Dear colleague,

The nonlocal functionals VV10 and rVV10 use the same two local quantities, a frequency and a length-related parameter, but combine them differently for a pair of points. Below I derive the rVV10 kernel, its deviation from VV10 at every distance, and the effect on the $C_6$ coefficient of two unlike atoms. The example is a hydrogen atom in a process plasma and a sodium atom that contaminates it.

## 1. Premises and conventions

I use Hartree atomic units. Primed quantities belong to the point $\mathbf r'$, unprimed ones to $\mathbf r$, and $R=|\mathbf r-\mathbf r'|$. The density is $n>0$. The nonlocal double integral of VV10 is

$$E=\frac12\iint n\,\Phi\,n'\,d^3r\,d^3r',\qquad \Phi=-\frac{3}{2}\,\frac{1}{g\,g'\,(g+g')},\qquad g=\omega_0R^2+\kappa ,$$

with

$$\omega_0^2=C\left|\frac{\nabla n}{n}\right|^4+\frac{4\pi n}{3},\qquad \kappa=b\,\frac{v_F^2}{\omega_p},\qquad v_F=(3\pi^2n)^{1/3},\qquad \omega_p=\sqrt{4\pi n}.$$

Here $C$ and $b$ are positive constants of the functional. The purely local term that accompanies the double integral contains no pair of points and plays no part below.

Inserting $v_F$ and $\omega_p$ gives

$$\kappa=b\,\frac{(3\pi^2)^{2/3}}{2\sqrt\pi}\,n^{1/6}=\frac{3\pi b}{2}\left(\frac{n}{9\pi}\right)^{1/6}.$$

So $\kappa\propto n^{1/6}$, and I define

$$t=\sqrt{\frac{\kappa'}{\kappa}}=\left(\frac{n'}{n}\right)^{1/12}.$$

## 2. What prevents VV10 from factoring

Let $q=\omega_0/\kappa$. Then $g=\kappa(qR^2+1)$. Since $\kappa=\sqrt{\kappa\kappa'}/t$ and $\kappa'=t\sqrt{\kappa\kappa'}$, the sum in the VV10 denominator is

$$g+g'=\sqrt{\kappa\kappa'}\left[\frac{qR^2+1}{t}+t\,(q'R^2+1)\right].$$

The VV10 kernel therefore becomes

$$\Phi=-\frac32\,\frac{(\kappa\kappa')^{-3/2}}{(qR^2+1)(q'R^2+1)\left[(qR^2+1)/t+t(q'R^2+1)\right]}.$$

Besides one weight per point and the variables $q,q',R$, it contains $t$, which links the two points.

No other choice of weights removes this link. Suppose that $\Phi$ were a product $W_1(\kappa,q)\,W_2(\kappa',q')\,G(q,q',R)$. Fix $R$ and set $q=q'$ to a fixed value. Then

$$\Phi=-\frac32\,\frac{1}{\kappa\kappa'(\kappa+\kappa')(qR^2+1)^3},$$

so $S(\kappa,\kappa')=\kappa+\kappa'$ would have to be a function of $\kappa$ times a function of $\kappa'$. Any such product obeys $S(1,1)S(2,2)=S(1,2)S(2,1)$. The left side is $2\cdot4=8$ and the right side is $3\cdot3=9$. The supposition is false.

## 3. The rVV10 kernel

The rVV10 kernel is defined by setting $t=1$ inside the square bracket, while the weights $(\kappa\kappa')^{-3/2}$ stay as they are:

$$\Phi_r=-\frac32\,\frac{(\kappa\kappa')^{-3/2}}{(qR^2+1)(q'R^2+1)(qR^2+q'R^2+2)}.$$

The full kernel still depends on $\kappa$ and $\kappa'$ through its prefactor. That prefactor splits into one factor per point, which can be joined to the density. With $\theta=n\,\kappa^{-3/2}$,

$$E_r=\frac12\iint\theta\,F(q,q',R)\,\theta'\,d^3r\,d^3r',\qquad F=-\frac32\,\frac{1}{(qR^2+1)(q'R^2+1)(qR^2+q'R^2+2)}.$$

The remaining function $F$ depends on $q$, $q'$ and $R$.

This form turns the double integral into convolutions. Choose nodes $q_\alpha>0$ and interpolation functions $p_\alpha(q)$, and approximate

$$F(q,q',R)\approx\sum_{\alpha\beta}p_\alpha(q)\,F(q_\alpha,q_\beta,R)\,p_\beta(q').$$

With $\theta_\alpha(\mathbf r)=\theta(\mathbf r)\,p_\alpha(q(\mathbf r))$ and the transform $\tilde f(\mathbf k)=\int f(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}d^3r$, the convolution theorem gives

$$E_r\approx\frac12\sum_{\alpha\beta}\int\frac{d^3k}{(2\pi)^3}\,\tilde\theta_\alpha^*(\mathbf k)\,\tilde F_{\alpha\beta}(k)\,\tilde\theta_\beta(\mathbf k).$$

The double integral over space has become a single integral over $\mathbf k$ for each pair of nodes.

## 4. The deviation at any distance

To compare the kernels, return to $g$ and $g'$. From $t\kappa=\kappa'/t=\sqrt{\kappa\kappa'}$ it follows that

$$tg=\sqrt{\kappa\kappa'}\,(qR^2+1),\qquad \frac{g'}{t}=\sqrt{\kappa\kappa'}\,(q'R^2+1).$$

Hence

$$\Phi_r=-\frac32\,\frac{1}{g\,g'\,(tg+g'/t)}.$$

The change from VV10 to rVV10 is thus the replacement $g+g'\to tg+g'/t$. Exchanging the two points turns $t$ into $1/t$ and leaves this expression unchanged, so $\Phi_r$ is symmetric. The relative deviation is

$$\frac{\Phi_r}{\Phi}-1=\frac{g+g'}{tg+g'/t}-1=\frac{(t-1)(g'-tg)}{t^2g+g'}.$$

For the last step, multiply numerator and denominator by $t$. The numerator is then $tg+tg'-t^2g-g'=(t-1)(g'-tg)$.

Four consequences follow.

**Agreement.** The kernels are equal if $t=1$, that is, if $\kappa=\kappa'$. They are also equal if $g'=tg$. For $t\ne1$ and $\omega_0'\neq t\omega_0$, inserting $\kappa'=t^2\kappa$ into $g'=tg$ gives

$$R^2=\frac{t\,\kappa\,(1-t)}{\omega_0'-t\,\omega_0}.$$

This is a real, nonzero distance when $1-t$ and $\omega_0'-t\omega_0$ have the same sign. The deviation changes sign there.

**Bounds.** The sum $tg+g'/t$ lies between $\min(t,1/t)(g+g')$ and $\max(t,1/t)(g+g')$. Therefore

$$\min(t,1/t)\le\frac{\Phi_r}{\Phi}\le\max(t,1/t).$$

The small exponent $1/12$ in $t$ thus limits the deviation for a given density ratio.

**Short distance.** At $R=0$, $g=\kappa$ and $g'=t^2\kappa$, so

$$\frac{\Phi_r}{\Phi}-1=\frac{(t-1)^2}{2t}\ge0.$$

For unequal densities, rVV10 has the larger kernel magnitude at this point.

**Long distance.** As $R\to\infty$ at fixed local quantities, $g/R^2\to\omega_0$, and

$$R^6\Phi\to-\frac32\,\frac{1}{\omega_0\omega_0'(\omega_0+\omega_0')},\qquad R^6\Phi_r\to-\frac32\,\frac{1}{\omega_0\omega_0'(t\omega_0+\omega_0'/t)}.$$

The parameter $\kappa$ drops out of the VV10 tail. In the rVV10 tail its ratio between the two points survives. With $w=\omega_0'/\omega_0$, the ratio of the tails is

$$\frac{\Phi_r}{\Phi}\to\frac{1+w}{t+w/t}.$$

## 5. From the kernel to $C_6$

Place atoms A and B at separation $D$ and define $C_6$ by $E_{AB}\to-C_6/D^6$. I assign each atom its isolated density, with $\omega_0$ and $\kappa$ computed from that density. The double integral contains each A–B pair twice, which cancels the factor $\frac12$:

$$E_{AB}=\iint n_A\,\Phi\,n_B\,d^3r_A\,d^3r_B .$$

I further assume that both densities decay exponentially and that $\omega_0$ has a positive lower bound in each atom. These premises permit the limit inside the integral, as the following two regions show.

- **Where $R<D/2$,** the distances of the points from their nuclei satisfy $r_A+r_B>D/2$. Both kernels obey $|\Phi|\le\frac34(\kappa\kappa')^{-3/2}$, because $g\ge\kappa$ and $\kappa+\kappa'\ge2\sqrt{\kappa\kappa'}$, and because the $F$ of rVV10 has magnitude at most $\frac34$. The integrand is then bounded by a constant times $n_A^{3/4}n_B^{3/4}$. Its integral over this region decays exponentially with $D$, so its product with $D^6$ vanishes.
- **Where $R\ge D/2$,** $g\ge\omega_0D^2/4$. Also, $g+g'$ and $tg+g'/t$ are both at least $2\sqrt{gg'}$. So $D^6|\Phi|$ and $D^6|\Phi_r|$ are bounded by a constant, and dominated convergence applies with the integrable weight $n_An_B$.

Since $D/R\to1$ for each fixed pair of points, the coefficients are

$$C_6^{\rm VV}=\frac32\iint\frac{n_A\,n_B\;d^3r_A\,d^3r_B}{\omega_A\omega_B(\omega_A+\omega_B)},\qquad
C_6^{\rm r}=\frac32\iint\frac{n_A\,n_B\;d^3r_A\,d^3r_B}{\omega_A\omega_B(t\omega_A+\omega_B/t)},$$

where $\omega_A$ and $\omega_B$ are the local values of $\omega_0$ and $t=(n_B/n_A)^{1/12}$. The constant $b$ cancels from both coefficients.

A frequency integral shows what the replacement means. For positive $a\ne c$, partial fractions give

$$\int_0^\infty\frac{du}{(a^2+u^2)(c^2+u^2)}=\frac{1}{c^2-a^2}\left(\frac{\pi}{2a}-\frac{\pi}{2c}\right)=\frac{\pi}{2ac(a+c)},$$

and continuity extends the result to $a=c$. With $a=\omega_A$ and $c=\omega_B$,

$$C_6^{\rm VV}=\frac3\pi\int_0^\infty\alpha_A(u)\,\alpha_B(u)\,du,\qquad \alpha(u)=\int\frac{n}{\omega_0^2+u^2}\,d^3r .$$

For rVV10, use $\omega_A\omega_B(t\omega_A+\omega_B/t)=(\kappa_A\kappa_B)^{3/2}q_Aq_B(q_A+q_B)$ and set $a=q_A$, $c=q_B$:

$$C_6^{\rm r}=\frac3\pi\int_0^\infty A_A(v)\,A_B(v)\,dv,\qquad A(v)=\int\frac{n\,\kappa^{-3/2}}{q^2+v^2}\,d^3r=\int\frac{n\,\kappa^{1/2}}{\omega_0^2+\kappa^2v^2}\,d^3r .$$

In VV10, all local oscillators respond at a common imaginary frequency $iu$. In rVV10, an oscillator responds at $i\kappa v$, which depends on the density at its position. If $\kappa$ has one value throughout both atoms, the substitution $u=\kappa v$ restores the VV10 coefficient.

## 6. Hydrogen and sodium

For hydrogen I take the nonrelativistic ground-state density with a fixed nucleus. For sodium I take a model with one valence electron and no core density. Both have the form

$$n(r)=\frac{\zeta^3}{\pi}e^{-2\zeta r},$$

with $\zeta_A=1$ for hydrogen and an assumed $\zeta_B=0.5$ for the sodium model, in units of the inverse Bohr radius. The gradient constant is assumed to be $C=0.0093$ in both functionals. The sodium results below belong to this model.

Here $|\nabla n/n|=2\zeta$. With the scaled radius $s=\zeta r$,

$$\omega_0^2=16C\zeta^4+\frac43\zeta^3e^{-2s},\qquad n\,d^3r\to4s^2e^{-2s}\,ds .$$

The first term of $\omega_0^2$ supplies the positive lower bound required in Section 5. For scaled radii $s$ in hydrogen and $s'$ in sodium,

$$t=\left(\frac{\zeta_B}{\zeta_A}\right)^{1/4}e^{(s-s')/6}.$$

The two coefficients become

$$C_6=24\int_0^\infty\!\!\int_0^\infty\frac{s^2s'^2e^{-2s-2s'}}{\omega_A\omega_B\,\Sigma}\,ds\,ds',$$

with $\Sigma=\omega_A+\omega_B$ for VV10 and $\Sigma=t\omega_A+\omega_B/t$ for rVV10.

First consider one pair of points, each at the mean scaled radius $s=s'=3/2$ of its atom:

| Quantity for this pair | Value |
|---|---|
| $\omega_A$ (hydrogen), atomic units | 0.464 |
| $\omega_B$ (sodium model), atomic units | 0.133 |
| $w=\omega_B/\omega_A$ | 0.286 |
| $t$ | 0.841 |
| Tail ratio $\Phi_r/\Phi$ | 1.09 |

Here $w<t<1$. Both terms in $g'-tg=(\omega_B-t\omega_A)R^2+t\kappa_A(t-1)$ are then negative or zero, and the second is negative at every $R$. Since $t-1$ is negative too, the deviation in Section 4 is positive at every distance. For this pair, rVV10 gives the stronger attraction throughout.

Does rVV10 strengthen the attraction at every distance for other frequency ratios too? The figure shows $\Phi_r/\Phi$ against the scaled distance $R\sqrt{\omega_A/\kappa_A}$ at fixed $t=0.841$, for the H–Na pair with $w=0.286$ and for two hypothetical pairs with $w=1$ and $w=2$. All three curves start at the same value above 1, but only that of the H–Na pair stays above 1, while the other two cross it and end with the weaker rVV10 attraction.

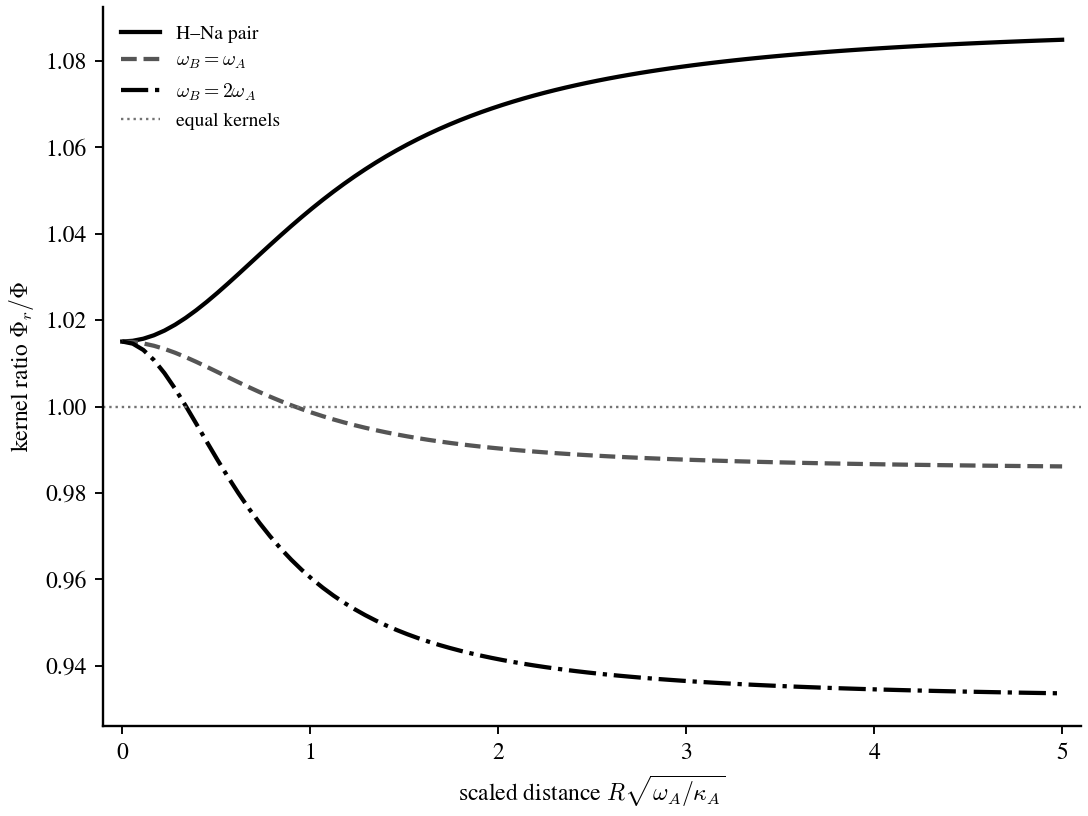

Integration over all pairs gives

| Functional | $C_6$ for H–Na model, $E_h a_0^6$ |
|---|---|
| VV10 | 32.8 |
| rVV10 | 36.2 |

The rVV10 coefficient is larger by 10 percent. Both functionals received the same densities and the same $C$, and $b$ has cancelled, so this difference comes from replacing $\omega_A+\omega_B$ by $t\omega_A+\omega_B/t$.